\section*{Comments on the square-root law for the inspection interval}

\textbf{Statement.} Lots leave a process one after another. An excursion starts with small probability $p$ per lot and persists until the next inspection. Each affected lot costs $L$, each inspection costs $c$, and an inspection follows every $n$-th lot. To first order in $p$, the part of the mean cost per lot that depends on $n$ is
\begin{equation}
V(n)=\frac{c}{n}+\frac{pLn}{2}.
\label{V}
\end{equation}
Over positive real $n$ it is smallest at
\begin{equation}
n_*=\sqrt{\frac{2c}{pL}},\qquad V(n_*)=\sqrt{2cpL}.
\label{law}
\end{equation}
The comments below are keyed to the words of this statement.

\paragraph{1. ``With probability $p$ per lot.''}
The probability is conditional. If the process is in control when a lot begins, an excursion starts with that lot with probability $p$, where $0<p<1$, independently of everything earlier. The lot in which the excursion starts already counts as affected. Write $q=1-p$ for the probability that a lot begun in control stays unaffected.

\paragraph{2. ``Persists until the next inspection.''}
Three premises stand behind these words. An excursion does not end by itself. An inspection detects every excursion that is present. After a detection the process is back in control before the next lot begins. An inspection that finds nothing also leaves a process in control, because nothing was missed. So every block of $n$ lots between inspections, called a cycle, begins in the same state, whatever the previous cycle contained. A cycle holds at most one excursion, since a second one could start only after the first had been removed.

The inspection at the end of a cycle comes after lot $n$. It therefore stops the damage to later lots, but it does not rescue lot $n$ or any earlier affected lot. Each of these costs $L$.

\paragraph{3. ``Mean cost per lot.''}
By comment 2 the costs of successive cycles are independent and identically distributed. They are also bounded, since a cycle costs at most $c+nL$. By the strong law of large numbers, the average cost of the completed cycles tends to the expected cost of one cycle. The unfinished cycle at the end of a long run adds a bounded amount, which vanishes after division by the number of lots. Let $A(n)$ be the expected number of affected lots in a cycle. The long-run cost per lot is then
\begin{equation}
C(n)=\frac{c+L\,A(n)}{n}.
\label{C}
\end{equation}
The quantity to minimise is this ratio. The cost of a cycle by itself grows with $n$ and would favour $n=1$ whatever the value of $c$.

\paragraph{4. ``Each affected lot'': the exact count.}
Lot $j$ of a cycle is unaffected precisely when no excursion started in lots $1,\dots,j$. This has probability $q^j$. The expectation of a sum is the sum of the expectations, even though the states of neighbouring lots are dependent. Hence
\begin{equation}
A(n)=\sum_{j=1}^{n}(1-q^j)=n-\frac{q(1-q^n)}{p},
\label{A}
\end{equation}
where the geometric sum $\sum_{j=1}^n q^j=q(1-q^n)/(1-q)$ was used. No approximation has been made so far.

\paragraph{5. ``To first order in $p$'': where the one half comes from.}
The factor $1/2$ is the result of a sum, and the error made in reaching it can be bounded. Start from
\begin{equation}
1-q^j=p\sum_{i=0}^{j-1}q^i .
\end{equation}
Each power satisfies $1-ip\le q^i\le 1$; the left inequality is Bernoulli's. Summing over $i$ gives
\begin{equation}
jp-\frac{j(j-1)}{2}p^2\le 1-q^j\le jp .
\label{bern}
\end{equation}
Now sum over $j$, with $\sum_{j=1}^n j=n(n+1)/2$ and $\sum_{j=1}^n j(j-1)/2=n(n^2-1)/6$:
\begin{equation}
\frac{pn(n+1)}{2}-\frac{p^2n(n^2-1)}{6}\le A(n)\le\frac{pn(n+1)}{2}.
\label{bounds}
\end{equation}
The upper bound is the first-order count. The largest possible shortfall, divided by the first-order count, is $p(n-1)/3$. The expansion is thus controlled by the product $pn$, and a small $p$ does not suffice if $n$ is large.

The same count has a direct reading. To first order, an excursion is equally likely to start in any of the $n$ lots. Starting in lot $k$, it affects $n-k+1$ lots, and the average of this number over $k$ is $(n+1)/2$. Multiplication by the first-order probability $np$ of an excursion in the cycle returns $pn(n+1)/2$.

\paragraph{6. ``The part that depends on $n$.''}
Putting the first-order count into (\ref{C}) gives
\begin{equation}
U(n)=\frac{c}{n}+\frac{pL(n+1)}{2}=V(n)+\frac{pL}{2}.
\label{U}
\end{equation}
The term $pL/2$ is independent of $n$. It moves the cost curve up without moving its minimum. The value $\sqrt{2cpL}$ is therefore the minimum of the variable part, and the full first-order cost at the same point is $\sqrt{2cpL}+pL/2$. By (\ref{bounds}) the exact cost obeys
\begin{equation}
U(n)-\frac{p^2L(n^2-1)}{6}\le C(n)\le U(n).
\label{sandwich}
\end{equation}

\paragraph{7. ``It is smallest at $n_*$.''}
A vanishing derivative would locate a stationary point and leave its nature to be settled. Completing a square settles both at once:
\begin{equation}
\frac{c}{n}+\frac{pLn}{2}=\left(\sqrt{\frac{c}{n}}-\sqrt{\frac{pLn}{2}}\right)^2+\sqrt{2cpL}.
\label{square}
\end{equation}
The cross term of the square is $-2\sqrt{cpL/2}=-\sqrt{2cpL}$, which the last term cancels. The square is never negative, so $V(n)\ge\sqrt{2cpL}$ for every positive $n$. Equality requires $c/n=pLn/2$, that is $n^2=2c/(pL)$, and this has one positive solution. So (\ref{law}) gives the global minimum of $V$.

The equality condition has a meaning of its own. At the optimum the inspection cost per lot equals the variable excursion cost per lot, and each is $\sqrt{cpL/2}$.

\paragraph{8. ``Every $n$-th lot'': the interval is a whole number.}
For whole $n$ the comparison of neighbours replaces the square. From (\ref{V}),
\begin{equation}
V(n+1)-V(n)=\frac{pL}{2}-\frac{c}{n(n+1)}=\frac{pL}{2}\left(1-\frac{n_*^2}{n(n+1)}\right).
\label{diff}
\end{equation}
The bracket increases with $n$, so $V$ falls as long as $n(n+1)<n_*^2$ and does not fall afterwards. A best whole number is therefore
\begin{equation}
n_s=\mbox{the smallest } n\ge1 \mbox{ with } n(n+1)\ge n_*^2 .
\label{ns}
\end{equation}
If equality holds, $n_s$ and $n_s+1$ cost the same. The rule also shows how close $n_s$ lies to $n_*$. From $(n_s+1)^2>n_s(n_s+1)\ge n_*^2$ follows $n_s>n_*-1$. The first whole number not below $n_*$ satisfies the condition, so $n_s<n_*+1$.

\paragraph{9. ``Small probability'': does the exact cost have a minimum?}
The first-order cost has a minimum for all positive $c$, $p$ and $L$. The exact cost (\ref{C}) need not have one. Take the difference of neighbours again:
\begin{equation}
n(n+1)\,[C(n+1)-C(n)]=L\,D(n)-c,
\label{exactdiff}
\end{equation}
with $D(n)=nA(n+1)-(n+1)A(n)$. Since $A(n+1)=A(n)+1-q^{n+1}$,
\begin{equation}
D(n)=n(1-q^{n+1})-A(n)=\sum_{j=1}^{n}(q^j-q^{n+1}).
\end{equation}
Each difference of powers is itself a sum, $q^j-q^{n+1}=p\sum_{k=j}^{n}q^k$. In the double sum the power $q^k$ occurs once for each $j\le k$, hence $k$ times. Therefore
\begin{equation}
D(n)=p\sum_{k=1}^{n}kq^k=\frac{q(1-q^n)}{p}-nq^{n+1}.
\label{D}
\end{equation}
The sum shows that $D(n)$ increases strictly with $n$. The closed form shows that it tends to $q/p$ without reaching it. Two cases follow.

If $c/L<q/p$, the right side of (\ref{exactdiff}) is non-negative from some $n\ge1$ onwards and negative for any smaller $n$. The exact cost then has a minimum at
\begin{equation}
n_e=\mbox{the smallest } n\ge1 \mbox{ with } D(n)\ge c/L .
\label{ne}
\end{equation}
If $c/L\ge q/p$, the exact cost falls with every lengthening of the interval and approaches $L$. No finite interval is then best. The square-root formula still returns a number in this case, but one with $pn_*=\sqrt{2pc/L}\ge\sqrt{2q}$, which contradicts the premise of small $pn$ when $p$ is small.

\paragraph{10. ``To first order'': on which side does the rule err?}
Since $q^k\le1$, the sum in (\ref{D}) gives $D(n)\le pn(n+1)/2$. If $D(n)\ge c/L$, then also $n(n+1)\ge 2c/(pL)=n_*^2$. Every $n$ that satisfies the exact condition thus satisfies the condition in (\ref{ns}), and
\begin{equation}
n_e\ge n_s .
\label{side}
\end{equation}
The square-root rule never inspects less often than the exact optimum. The reason lies in the count. The first-order formula lets the expected damage grow with the square of the interval, while the exact number of affected lots cannot exceed $n$.

\paragraph{11. In which limit the law becomes exact.}
Keep $c/L$ fixed and let $p\to0$. Then $n_*\to\infty$, while $pn_*=\sqrt{2pc/L}\to0$. Choose any $\varepsilon>0$ and let $n$ be the first whole number not below $(1+\varepsilon)n_*$. As $q^k\ge q^n$ for $k\le n$,
\begin{equation}
D(n)\ge q^n\,\frac{pn(n+1)}{2}\ge(1-pn)(1+\varepsilon)^2\,\frac{c}{L}.
\end{equation}
Because $pn\to0$, the right side exceeds $c/L$ once $p$ is small enough, and then $n_e\le n<(1+\varepsilon)n_*+1$. From below, (\ref{side}) and comment 8 give $n_e\ge n_s>n_*-1$. Since $\varepsilon$ was arbitrary, $n_e/n_*\to1$.

The minimum cost follows from (\ref{sandwich}). It lies below $U(n_s)$ or equals it, and it is at least $\sqrt{2cpL}+pL/2-p^2Ln_e^2/6$. Divide by $\sqrt{2cpL}$. The term $pL/2$ then vanishes like $\sqrt p$. So does the last term, since $p^2Ln_*^2/6=pc/3$. Finally $V(n_s)/V(n_*)\to1$ because $n_s/n_*\to1$. Hence $C(n_e)/\sqrt{2cpL}\to1$.

\paragraph{12. What the simple rule costs at finite $p$.}
Suppose that $n_s$ is used although $n_e$ is best. The upper bound in (\ref{sandwich}) applies to $C(n_s)$ and the lower bound to $C(n_e)$. Since $n_s$ minimises $U$ over whole numbers, $U(n_s)\le U(n_e)$. Together,
\begin{equation}
0\le C(n_s)-C(n_e)\le\frac{p^2L(n_e^2-1)}{6}.
\label{regret}
\end{equation}
This bound is of second order in $p$ at fixed $n_e$, and it needs no knowledge of how far apart the two intervals are.

\paragraph{13. If $p$, $c$ or $L$ is misjudged.}
Let the interval in use be $rn_*$ with $r>0$. In (\ref{V}) the inspection term is divided by $r$ and the excursion term is multiplied by $r$. Both were equal at the optimum, so
\begin{equation}
\frac{V(rn_*)}{V(n_*)}=\frac12\left(r+\frac1r\right).
\label{ratio}
\end{equation}
If the estimate of $p$ is $f$ times the true value, the formula returns an interval with $r=1/\sqrt f$. An estimate four times too high thus halves the interval and raises the variable cost by one quarter. An estimate four times too low doubles the interval and has the same effect. The same holds for errors in $L$. For $c$ the factor is $r=\sqrt f$, and (\ref{ratio}) is unchanged under $r\to1/r$.

\paragraph{14. ``Each affected lot costs $L$'': where a repair cost would go.}
Let each excursion also cause one fixed cost $K$, for instance for restoring the process. A cycle contains an excursion with probability $1-q^n$, so the cost per lot rises by $K(1-q^n)/n$. By (\ref{bern}) with $j=n$,
\begin{equation}
pK-\frac{p^2K(n-1)}{2}\le\frac{K(1-q^n)}{n}\le pK .
\end{equation}
To first order in $p$ the addition is $pK$, independent of $n$. It belongs with the constant $pL/2$ and leaves $n_*$ as it is.

\paragraph{15. ``Every'': why the spacing should be even.}
Let the interval be a bounded random whole number $N$ with mean $m$ and variance $s^2$, drawn afresh for each cycle and independently of the process. The long-run cost per lot is the expected cycle cost divided by the expected cycle length $m$. With the first-order count and $\langle N^2\rangle=m^2+s^2$ it becomes
\begin{equation}
\frac{1}{m}\left(c+\frac{pL}{2}\langle N(N+1)\rangle\right)=\frac{c+pLs^2/2}{m}+\frac{pLm}{2}+\frac{pL}{2}.
\label{uneven}
\end{equation}
Scatter in the interval acts like an increase of the inspection cost by $pLs^2/2$. At a given mean interval, even spacing is therefore cheapest. The cause is the quadratic growth of the damage: a long gap loses more than a short gap of equal deviation saves.

\paragraph{16. Illustration: photoluminescence maps of SiC epitaxial wafers.}
Consider a model line that grows epitaxial layers on SiC wafers in lots. An excursion is a state of the growth process in which every lot carries a fault that a photoluminescence map reveals. After every $n$-th lot, some wafers of that lot are mapped, and the premises of comments 1 and 2 are taken to hold. All inputs are assumed, and money is counted in an arbitrary unit.

The assumed start probability is $p=$ 0.01 per lot. An inspection maps an assumed 3 wafers at an assumed cost of 180 per wafer, so $c=$ 540. An affected lot has an assumed 20 wafers, each with an assumed loss in value of 50, so $L=$ 1000. The law (\ref{law}) gives
\begin{equation}
n_*=\sqrt{\frac{2c}{pL}}= 10.39\ \mbox{lots},\qquad \sqrt{2cpL}= 103.9\ \mbox{per lot}.
\end{equation}
For a whole number, (\ref{ns}) compares $n(n+1)$ with $n_*^2=$ 108. The product is 90 for $n=$ 9 and 110 for $n=$ 10. Hence $n_s=$ 10, with variable cost $V(n_s)=$ 104.0 per lot.

The exact rule (\ref{ne}) can be applied to the same inputs. The threshold is $c/L=$ 0.540, below $q/p=$ 99, so a finite optimum exists. From (\ref{D}), $D=$ 0.513 at $n=$ 10, which is below the threshold, and $D=$ 0.611 at $n=$ 11, which is above it. The exact optimum is therefore $n_e=$ 11, one lot longer than $n_s$, on the side that (\ref{side}) requires.

The full exact costs per lot are $C(n_s)=$ 107.38 and $C(n_e)=$ 107.14. Using the square-root rule in this model costs 0.25 per lot more than the exact optimum, within the bound of 2.0 from (\ref{regret}). The model line should thus map wafers after every 11 lots by the exact rule, and after every 10 lots by the square-root rule.

The inspection interval $n$ is varied in the plot of the exact cost $C(n)$ and the first-order cost $U(n)$, both continued to real $n$, at fixed $p=$ 0.01, $c=$ 540 and $L=$ 1000. Near $n_*$ the two curves lie close together and have shallow minima. At longer intervals the first-order cost rises visibly above the exact one.

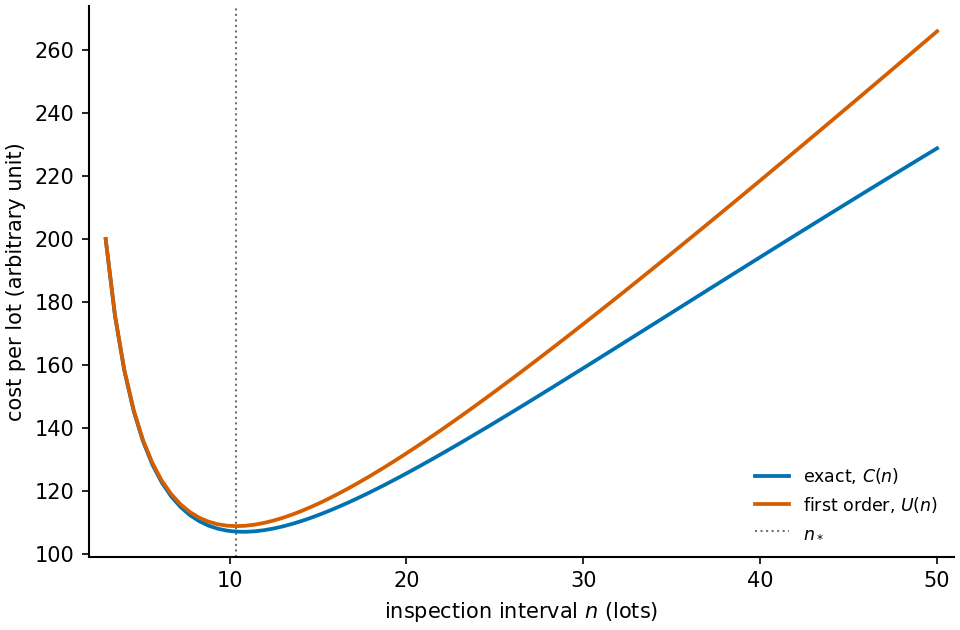

